The next experiment should find out why the heat of adsorption falls as our surface fills. The working model, loosely based on ammonia on an oxide, has equal numbers of strong and weak sites, with assumed heats of 1.10 and 0.90 eV and no interaction between molecules. The rival explanation is repulsion between molecules on identical sites. The figure shows the model's equilibrium filling at 500 K in three equal doses, with $\theta$ the fraction of all sites occupied.

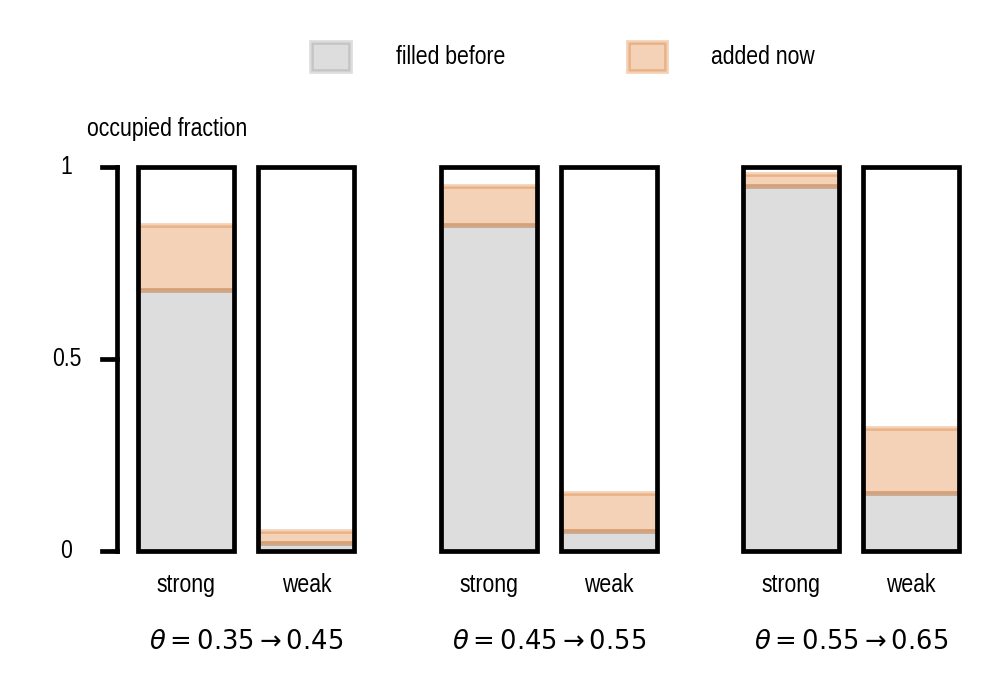

**Option 1: calorimetry, with a fourth dose**

The orange blocks predict the heat of each dose. In the left-hand group, divide the strong block's height by the summed height of both blocks. Multiply by 0.20 eV, add 0.90 eV, and the result is about 1.07 eV per molecule. The middle group gives 1.00 eV and the right-hand group 0.93 eV.

These three values lie on a straight line, which is also what mean-field repulsion gives: a heat that drops in proportion to coverage. Three doses centred on half coverage therefore can't separate the explanations, however precise the calorimeter.

A fourth dose, from $\theta=0.65$ to 0.75, can. Continuing the line predicts 0.86 eV. In the site model, look at the white gap left above the strong block on the far right. Even if the next dose filled that gap completely, strong sites would take only about a tenth of the new molecules, so the heat must lie between 0.90 and 0.92 eV. The calorimeter has to resolve a difference of at least 0.04 eV.

This is the best option if we can dose well beyond half coverage. It needs only one temperature.

**Option 2: isotherms near half coverage, at several temperatures**

If higher coverages are out of reach, stay near the middle group and change the temperature. Measure closely spaced pairs of isotherms around 400 K and around 600 K, and extract the heat at $\theta=0.48$ and 0.52 from the change of pressure with temperature at fixed coverage. With equal entropy losses on both kinds of site, the model predicts that the two heats differ by about 0.07 eV at 400 K but only 0.03 eV at 600 K. Cooling sharpens the order of filling. Mean-field repulsion of constant strength gives the same difference at both temperatures.

The coverages must be close together. Heats taken 0.2 apart in coverage can never differ by more than 0.20 eV in this model, which caps the apparent slope at 1.0 eV per unit coverage. The local slope at 400 K is 1.8.

**Option 3: infrared spectra during dosing**

Options 1 and 2 share a blind spot. Suppose identical sites come in isolated pairs, and molecules repel only within a pair. That surface also gives a heat curve that levels off and a slope that steepens on cooling. With a suitable repulsion, its 500 K isotherm is identical to that of the two-site model.

Spectra could separate the two through the populations. In the figure, neither kind of site ever loses molecules as coverage rises. On the paired surface, molecules without a neighbour become *fewer* beyond half coverage, because new arrivals join them. The size of the loss can be read from the right-hand group. For matched isotherms, the fraction of pairs holding exactly one molecule is

$$\theta_s(1-\theta_w)+\theta_w(1-\theta_s),$$

where $\theta_s$ and $\theta_w$ are the occupied fractions of the strong and weak boxes. Insert the levels before and after the dose: the fraction falls from about 0.8 to about 0.7. A band that shrinks during uptake would therefore point to pairs; two bands that only grow would favour two kinds of site.

This is the best option for identifying the cause, provided that the bands are resolved and their intensities can be calibrated against coverage. Record the spectra near 500 K. At room temperature, molecules may not redistribute between sites within a dose lasting minutes, and the filling shown here would not apply.

**Order of work**

Start with option 1, replacing it with option 2 if the fourth dose can't be reached. If the heat keeps falling along the line, the two-site model with these heats fails, and spectra can wait. If it levels off, mean-field repulsion on identical sites is out, and option 3 becomes the next measurement.